FIRST-MOMENT THEOREM FOR CARRIER SCREENING OF A POLAR WELL

1. Conventions and statement

Geometry. The well fills 0 < z < L. All quantities depend on z alone. The z axis points along the field F0 that the well has without carriers, so F0 > 0.

Symbols.
- e > 0: elementary charge. ε: permittivity of the well, uniform in z.
- n: sheet density of electrons, equal to the sheet density of holes (neutral well). Unit: pairs per area.
- gₑ(z), gₕ(z): normalised profiles, finite, zero outside the well, with ∫₀ᴸ gₑ dz = ∫₀ᴸ gₕ dz = 1.
- Carrier charge density: ρ(z) = e n [gₕ(z) − gₑ(z)].
- Centroids: zₑ = ∫₀ᴸ z gₑ dz and zₕ = ∫₀ᴸ z gₕ dz.
- Signed separation: d = zₕ − zₑ, positive when the holes are displaced along F0 relative to the electrons.
- Potential drop: V = φ(0) − φ(L) = ∫₀ᴸ F dz.

Bare field. Let P_w and P_b be the fixed polarisations (spontaneous plus piezoelectric) of well and barrier along z, ε_b the barrier permittivity and F_b the outer field, equal on both sides. The field-induced polarisation is contained in ε and ε_b. With no free charge at the interfaces, the displacement is continuous:

ε F0 + P_w = ε_b F_b + P_b, so F0 = (ε_b F_b + P_b − P_w)/ε.

F_b, P_w and P_b are held fixed while carriers are added. Hence F0 is a constant.

Theorem.

V = F0 L − e n d/ε.

For F0 > 0 the drop vanishes when

n d = ε F0 L/e, that is, n = ε F0 L/(e d) with d > 0.

Here d is the separation at that same density n. If the profiles change with n, the condition is an implicit equation for n.

2. Route A: Gauss's law, integrated twice

Step A1, field. Inside the well the fixed polarisation is uniform and contributes no volume charge. Gauss's law reads

ε dF/dz = e n (gₕ − gₑ).

The profiles are finite, so there is no carrier sheet at z = 0, and the fixed outer field gives F(0⁺) = F0. Define the cumulative profiles

Gₑ(z) = ∫₀ᶻ gₑ dz′, Gₕ(z) = ∫₀ᶻ gₕ dz′.

Integration from 0 to z gives

F(z) = F0 + (e n/ε) [Gₕ(z) − Gₑ(z)].

Step A2, right-hand edge. Normalisation gives Gₑ(L) = Gₕ(L) = 1. Hence F(L⁻) = F0, which agrees with an unchanged outer field on the right.

Step A3, drop. A second integration gives

V = F0 L + (e n/ε) ∫₀ᴸ (Gₕ − Gₑ) dz.

Step A4, integration by parts. For either profile, with dG/dz = g,

∫₀ᴸ G dz = [z G]₀ᴸ − ∫₀ᴸ z g dz = L − (centroid of g).

The two terms L cancel in the difference:

∫₀ᴸ (Gₕ − Gₑ) dz = (L − zₕ) − (L − zₑ) = −(zₕ − zₑ) = −d.

Step A5, result. Insertion into A3 gives V = F0 L − e n d/ε. ∎

3. Route B: Coulomb's law, summed over charged sheets

This route solves no differential equation. It takes one permittivity ε throughout space, cuts the carrier charge into thin sheets and adds their drops.

Step B1, field of one sheet. Take a disc of radius b with charge s per area, and a point on its axis at height y > 0. A ring of radius r and width dr carries the charge 2πr s dr. Its distance from the point is √(r² + y²), and the axial fraction of its field is y/√(r² + y²). Coulomb's law gives the axial field

∫₀ᵇ s y r dr / [2ε (r² + y²)^(3/2)] = (s/2ε) [1 − y/√(b² + y²)].

For b → ∞ at fixed y this tends to s/(2ε). A wide sheet with s > 0 therefore has the field +s/(2ε) on its right and −s/(2ε) on its left.

Step B2, drop of one sheet. Let the sheet lie at z′ inside the well. The path from 0 to L runs a length z′ on the left of the sheet and L − z′ on its right. The drop is

(s/2ε) [(L − z′) − z′] = (s/2ε)(L − 2z′).

A positive sheet in the left half raises the drop, and one in the right half lowers it.

Step B3, sum over sheets. The slice between z′ and z′ + dz′ carries s = e n [gₕ(z′) − gₑ(z′)] dz′. By superposition the carriers contribute

V_c = (e n/2ε) ∫₀ᴸ (L − 2z′) [gₕ(z′) − gₑ(z′)] dz′.

The term with L vanishes by neutrality. The term with −2z′ gives −2(zₕ − zₑ) = −2d. Hence

V_c = −e n d/ε.

Step B4, outer fields. At a point left of the well each slice contributes −s/(2ε), and at a point right of it +s/(2ε). The slice charges sum to zero, so the carriers produce no field outside. The outer fields keep their bare values.

Step B5, result. The fixed charges give the drop F0 L. Adding V_c gives V = F0 L − e n d/ε. ∎

4. What each route assumes

Both routes:
- lateral uniformity, so that fields depend on z alone;
- a linear, uniform permittivity in the well;
- equal numbers of electrons and holes, all inside 0 < z < L;
- fixed polarisations and fixed outer fields.

Route A in addition:
- Gauss's law in local form, with the boundary value F(0⁺) = F0.
- The barrier permittivity enters through F0 alone, so it may differ from ε.

Route B in addition:
- Coulomb's law in a medium that has the same ε in well and barriers (ε_b = ε).
- Superposition of the fields of fixed charges and carriers.
- The absence of a carrier field outside is derived in B4, given that the outside charges do not move.

Neither route uses a wave equation, carrier statistics or a relation between n and the profiles. Two pairs of profiles with the same n and d give the same V.

Carriers that spill into the barriers. Choose planes z = a and z = b that enclose all carriers, with one permittivity ε between them. Steps A1 to A5 with the carrier part of the field and the limits a and b give

V(a,b) = V_bare(a,b) − e n d/ε.

The theorem then concerns the drop between these planes, not between the well edges.

Fixed total voltage instead of fixed outer fields. Let the well and carrier-free barriers of total thickness B share a fixed voltage, with one ε and unchanged fixed charges. The outer field then shifts by some δ, and so does the bare field in the well. The total drop changes by δ(B + L) − e n d/ε, which must vanish. Hence δ = e n d/[ε(B + L)], and the well has

V = F0 L + δL − e n d/ε = F0 L − (e n d/ε) B/(B + L).

5. Consequences that need no profile

Bound on the screening. Finite profiles on 0 < z < L have centroids strictly inside the well, so d < L. For n > 0,

V > F0 L − e n L/ε.

Zero drop therefore requires n > ε F0/e, whatever the profiles.

Zero drop is not zero field. By A1 the field is continuous and equals F0 > 0 at both edges. If its integral vanishes, it must be negative somewhere inside.

Differential screening. If d depends on n, differentiation gives

dV/dn = −(e/ε) [d + n (dd/dn)].

Where dd/dn < 0, −dV/dn is smaller than e d/ε, its value at constant separation.

6. Model of a 3 nm InGaN well in a blue emitter

Assumed parameters: relative permittivity 10, bare field F0 = 0.15 V/nm, and carrier lifetime τ = 10 ns, independent of density. All injected pairs are assumed to recombine in this one well. The results are those of the model.

Density. In the steady state the supply J/e equals the loss n/τ, so n = Jτ/e.

Profiles. Take combinations of the two lowest standing waves between hard walls:

gₑ = (2/L) [cos α sin(πz/L) + sin α sin(2πz/L)]²
gₕ = (2/L) [cos β sin(πz/L) − sin β sin(2πz/L)]²

The assumed mixing angles are α = 0.2 and β = 0.5, held fixed as n changes. The squared terms are symmetric about L/2. The cross term needs

∫₀ᴸ z sin(πz/L) sin(2πz/L) dz = −8L²/(9π²).

Hence

zₑ = L/2 − (16L/9π²) sin 2α
zₕ = L/2 + (16L/9π²) sin 2β
d = (16L/9π²)(sin 2α + sin 2β) = 0.665 nm.

Drop. The bare drop is F0 L = 0.450 V. For three current densities:

J = 10 A/cm²: n = 6.24 × 10¹¹ cm⁻², e n d/ε = 0.0075 V, V = 0.4425 V; bound for any profile: V > 0.4161 V.

J = 30 A/cm²: n = 1.87 × 10¹² cm⁻², e n d/ε = 0.0225 V, V = 0.4275 V; bound: V > 0.3484 V.

J = 100 A/cm²: n = 6.24 × 10¹² cm⁻², e n d/ε = 0.0751 V, V = 0.3749 V; bound: V > 0.1112 V.

Zero drop. The profile-free threshold is ε F0/e = 8.29 × 10¹² cm⁻². All three densities lie below it, so no redistribution of these carriers inside the well can remove the drop.

With the fixed profiles above, zero drop needs n = 3.74 × 10¹³ cm⁻². At the same lifetime this corresponds to J = 599 A/cm².

Field at mid-well for zero drop. The half-well integrals give

Gₕ(L/2) − Gₑ(L/2) = −(4/3π)(sin 2α + sin 2β).

With n = ε F0 L/(e d), the sum of sines cancels:

F(L/2) = F0 [1 − (4/3π)(9π²/16)] = F0 (1 − 3π/4) = −0.203 V/nm.

The drop is zero because this reversed field in the interior balances the positive field near the edges.

Without carriers the field is uniform, whereas at J = 100 A/cm² it is weakened in the interior but stays positive, and at the zero-drop density n = 3.74 × 10¹³ cm⁻² it reverses there. The curves show F(z) across the well for the fixed mixing angles α = 0.2 and β = 0.5. All three have the same value F0 = 0.15 V/nm at both edges.

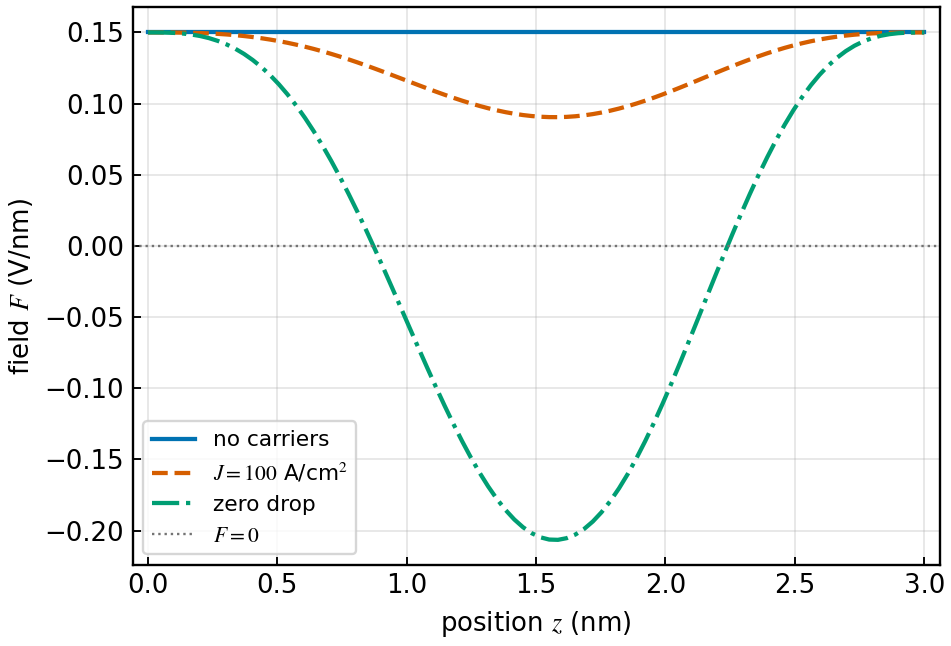

